# Cantilever stiffness from its fluid resonance

**Result.** For the fundamental mode of a uniform slender rectangular cantilever whose damping comes from the surrounding fluid, at high $Q$,

$$k=\frac{3\pi}{4C^4}\,\rho b^2 L\,Q\,\Gamma_i(\omega_f)\,\omega_f^2 ,\qquad 1+\cos C\cosh C=0 .$$

The prefactor is 0.1906. Here $k$ is the static stiffness for a transverse load at the free end, $\rho$ the fluid density, $b$ the width, $L$ the length, and $\omega_f$ the angular resonance frequency in the fluid. $\Gamma_i$ is the imaginary part of the hydrodynamic function defined below.

## Premises and conventions

- Beam: length $L$, width $b$, thickness $h$, with $L\gg b\gg h$. Bending rigidity $EI$ with $I=bh^3/12$; mass per length $\mu=\rho_s bh$, where $\rho_s$ is the density of the solid. Euler–Bernoulli bending, small deflection.
- Clamped at $x=0$, free at $x=L$.
- Fluid: unbounded, Newtonian, incompressible, no slip at the beam. The amplitude is small enough to linearise the flow.
- All damping comes from the fluid.
- Time factor $e^{-i\omega t}$; physical quantities are real parts.
- Since $L\gg b$, each section feels the force of a two-dimensional flow. Per unit length,

$$F_{\rm fl}=m\,\omega^2\,\Gamma(\omega)\,W(x),\qquad m=\frac{\pi}{4}\rho b^2,\qquad \Gamma=\Gamma_r+i\Gamma_i. \tag{1}$$

This defines $\Gamma$. For $h\ll b$ the section is treated as a strip of zero thickness. With fluid viscosity $\eta$, dimensional analysis then leaves $\Gamma$ as a function of $\mathrm{Re}=\rho\omega b^2/(4\eta)$ alone.

## Step 1: static stiffness

An end load $P$ gives the bending moment $EI\,w''=P(L-x)$. With $w(0)=w'(0)=0$,

$$w(L)=\int_0^L (L-x)\,w''\,dx=\frac{P}{EI}\int_0^L (L-x)^2dx=\frac{PL^3}{3EI},\qquad k=\frac{3EI}{L^3}. \tag{2}$$

## Step 2: fundamental mode in vacuum

The mode shape obeys $EI\,\phi''''=\mu\omega_v^2\phi$. Put $\omega_v^2=C^4EI/(\mu L^4)$ and $\kappa=C/L$. The clamped end leaves, up to a factor,

$$\phi=\cosh\kappa x-\cos\kappa x-\sigma(\sinh\kappa x-\sin\kappa x).$$

At the free end $\phi''=\phi'''=0$:

$$\cosh C+\cos C=\sigma(\sinh C+\sin C),\qquad \sinh C-\sin C=\sigma(\cosh C+\cos C).$$

Eliminating $\sigma$ gives $(\cosh C+\cos C)^2=\sinh^2C-\sin^2C$, hence $1+\cos C\cosh C=0$. The lowest positive root is $C=$ 1.8751. Inserting $EI=\mu L^4\omega_v^2/C^4$ into (2),

$$k=\frac{3L}{C^4}\,\mu\,\omega_v^2. \tag{3}$$

## Step 3: the mode in the fluid

With a distributed drive $f(x)$ per length,

$$EI\,W''''-\mu\omega^2W=m\omega^2\Gamma W+f.$$

Multiply by $\phi$ and integrate over the beam. Both $W$ and $\phi$ satisfy the clamped–free conditions, so four integrations by parts leave no boundary terms:

$$EI\int_0^L\phi W''''dx=EI\int_0^L\phi''''W\,dx=\mu\omega_v^2\int_0^L\phi W\,dx.$$

Define $N=\int_0^L\phi^2dx$ and the modal amplitude $a=N^{-1}\int_0^L\phi W\,dx$. Because $\Gamma$ does not depend on $x$,

$$D(\omega)\,a=\frac1N\int_0^L\phi f\,dx,\qquad D(\omega)=\mu\omega_v^2-\omega^2\left[\mu+m\Gamma(\omega)\right]. \tag{4}$$

Define $\omega_f$ by $\mathrm{Re}\,D(\omega_f)=0$:

$$\mu\omega_v^2=\omega_f^2M,\qquad M=\mu+m\Gamma_r(\omega_f). \tag{5}$$

## Step 4: quality factor

Define $Q$ as $2\pi$ times the peak elastic energy divided by the energy lost per cycle, at $\omega_f$.

Elastic energy, with two integrations by parts:

$$U=\frac12EI|a|^2\int_0^L\phi''^2dx=\frac12\mu\omega_v^2N|a|^2.$$

Loss: for a displacement $A\cos\omega t$, the force per length is $m\omega^2A(\Gamma_r\cos\omega t+\Gamma_i\sin\omega t)$ and the velocity is $-\omega A\sin\omega t$. The energy given to the fluid per length and cycle is

$$-\int_0^{2\pi/\omega}F_{\rm fl}\,\dot w\,dt=\pi m\omega^2\Gamma_iA^2.$$

The $\Gamma_r$ part integrates to zero. With $A=|a|\,|\phi(x)|$, integration over the beam gives $\Delta U=\pi m\omega_f^2\Gamma_iN|a|^2$. Therefore

$$Q=\frac{2\pi U}{\Delta U}=\frac{\mu\omega_v^2}{m\,\Gamma_i(\omega_f)\,\omega_f^2}=\frac{M}{m\,\Gamma_i(\omega_f)}. \tag{6}$$

## Step 5: elimination of the solid

Equation (6) gives $\mu\omega_v^2=m\,Q\,\Gamma_i\,\omega_f^2$. This is the combination in (3):

$$k=\frac{3L}{C^4}\,m\,Q\,\Gamma_i\,\omega_f^2=\frac{3\pi}{4C^4}\,\rho b^2L\,Q\,\Gamma_i(\omega_f)\,\omega_f^2. \tag{7}$$

Neither $\rho_s$, $h$ nor $E$ appears explicitly. They act through $\omega_f$ and $Q$. The added mass $m\Gamma_r$ has dropped out as well.

## Step 6: where high $Q$ enters

Equation (7) holds for $\omega_f$ and $Q$ as defined in (5) and (6). High $Q$ connects them to the peak and width of a measured line. Take a drive of constant amplitude across the line and a $\Gamma$ that varies smoothly on the scale of $\omega_f$. Let $\delta=\omega-\omega_f$ be of order $\omega_f/Q$. Expanding (4),

$$D\simeq-2\omega_fM(1+s)\,\delta-i\,m\omega_f^2\Gamma_i,\qquad s=\frac{m\omega_f\Gamma_r'}{2M}=\frac{\omega_f\Gamma_r'(\omega_f)}{2Q\,\Gamma_i(\omega_f)}. \tag{8}$$

The prime is $d/d\omega$. For $Q\to\infty$ at fixed $\Gamma(\omega_f)$ and $\omega_f\Gamma_r'$, $s\to0$ and

$$|a|^2\propto\frac{1}{\delta^2+(\omega_f/2Q)^2}.$$

The peak lies at $\omega_f$. The full width at half maximum of $|a|^2$ is $\Delta\omega=\omega_f/Q$.

Next order: the other corrections to $|D|^2$ of relative order $1/Q$ are odd in $\delta$. They move both half-power points by the same amount and leave their distance unchanged. Hence $\omega_{\rm peak}/\Delta\omega=Q(1+s)$, and the stiffness read from the line is $k(1+s)$, both up to relative order $1/Q^2$.

## Step 7: a closed form of $\Gamma$ for the illustration

The numerical model needs a $\Gamma$. It is derived here for a circular cylinder of radius $r_0=b/2$ moving with velocity $U_0=-i\omega W$ along $\theta=0$.

Use a stream function $\psi=g(r)\sin\theta$, with $u_r=g\cos\theta/r$ and $u_\theta=-g'\sin\theta$. The linearised Navier–Stokes equation has the decaying solution

$$g=\frac{A_1}{r}+B_1K_1\!\left(\frac{zr}{r_0}\right),\qquad z=e^{-i\pi/4}\sqrt{\mathrm{Re}},\qquad p=-\frac{i\omega\rho A_1\cos\theta}{r}.$$

Here $z^2=-i\omega\rho r_0^2/\eta$, and $K_n$ are modified Bessel functions. No slip means $g(r_0)=U_0r_0$ and $g'(r_0)=U_0$. With $K_1'=-K_0-K_1/z$ at argument $z$,

$$B_1=-\frac{2U_0r_0}{zK_0(z)},\qquad A_1=U_0r_0^2\left[1+\frac{2K_1(z)}{zK_0(z)}\right].$$

On the surface $\partial u_r/\partial r=0$, and the shear stress is $-\eta g''(r_0)\sin\theta$. The force per length is

$$F_{\rm fl}=\int_0^{2\pi}\left(-p\cos\theta+\eta g''\sin^2\theta\right)r_0\,d\theta=\pi i\omega\rho A_1+\pi r_0\eta\,g''(r_0).$$

The $K_1$ part obeys $g''+g'/r-g/r^2=(z/r_0)^2B_1K_1(zr/r_0)$, while the $A_1$ part gives zero in this operator. At $r_0$ the terms $g'/r-g/r^2$ cancel, so $g''(r_0)=-2U_0zK_1(z)/[r_0K_0(z)]$. With $\eta=-i\omega\rho r_0^2/z^2$ the sum is $i\omega\rho\pi r_0^2U_0\Gamma$. This is the form (1), with

$$\Gamma=1+\frac{4K_1(z)}{zK_0(z)}. \tag{9}$$

## Illustration: nickel cantilever in sulfur hexafluoride

**Model.** Single-crystal nickel, edges along $\langle100\rangle$, $L=$ 200 µm, $b=$ 20 µm, $h=$ 2 µm. Its density is assumed to be 9000 kg/m³. The strip's $\Gamma$ is assumed to equal (9). The results below belong to this model.

**Elasticity.** Compiled room-temperature values (D. N. Blaschke): $C_{11}=$ 248.1 GPa, $C_{12}=$ 154.9 GPa. Zero lateral stress requires both lateral strains to be $-C_{12}/(C_{11}+C_{12})$ times the axial strain, so

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},$$

which is 129 GPa. Equation (2) gives the reference stiffness $k=$ 0.6451 N/m.

**Gas.** Ideal gas of molecular mass 146.06 amu at 300 K and 100 kPa: $\rho=$ 5.86 kg/m³. The viscosity is assumed to be $\eta=$ 1.5 × 10⁻⁵ kg/(m s).

**Synthetic line.** The vacuum frequency $\omega_v/2\pi$ is 30.58 kHz. The line $|a|^2\propto1/|D|^2$ is computed from (4) and (9) without the expansion (8), and then read like a measurement:

| Reading | Value |
|---|---|
| peak frequency $\omega_{\rm peak}/2\pi$ | 30.42 kHz |
| full width $\Delta\omega/2\pi$ | 0.198 kHz |
| $Q=\omega_{\rm peak}/\Delta\omega$ | 153.4 |
| $\mathrm{Re}$ at the peak | 7.46 |
| $\Gamma_i$ at the peak | 1.288 |

**Stiffness.** Equation (7) with these readings gives

$k=$ 0.6442 N/m.

This step uses neither $\rho_s$, $h$ nor $E$. The relative deviation from the reference stiffness is −0.14 %; the first-order term $s$ of (8) predicts −0.13 %.

The drive frequency $\omega/2\pi$ is varied across the synthetic line in the plot, which shows $|a|^2$ relative to its peak at constant drive amplitude, with the gas held at 100 kPa and 300 K. The peak lies below the vacuum frequency, by somewhat less than the full width at half maximum.

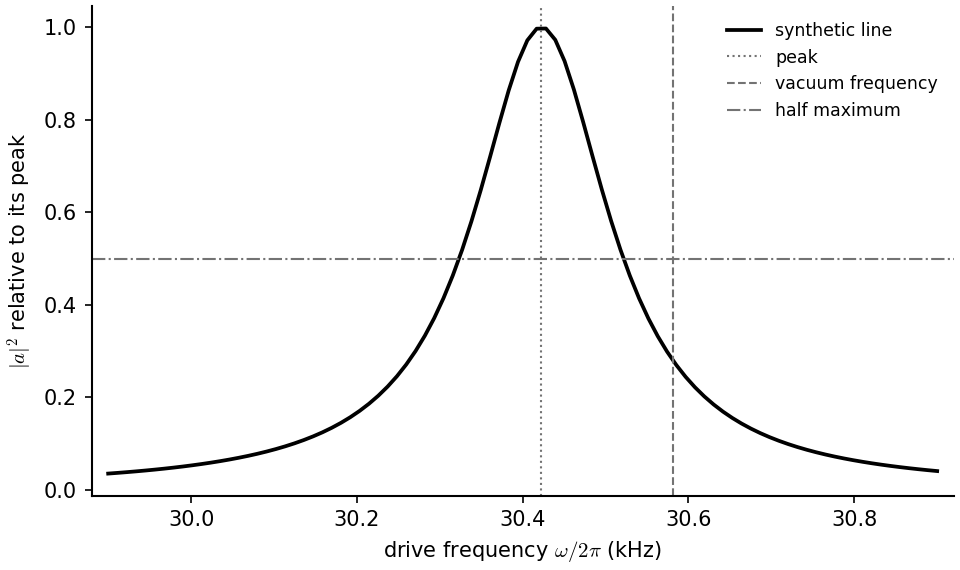

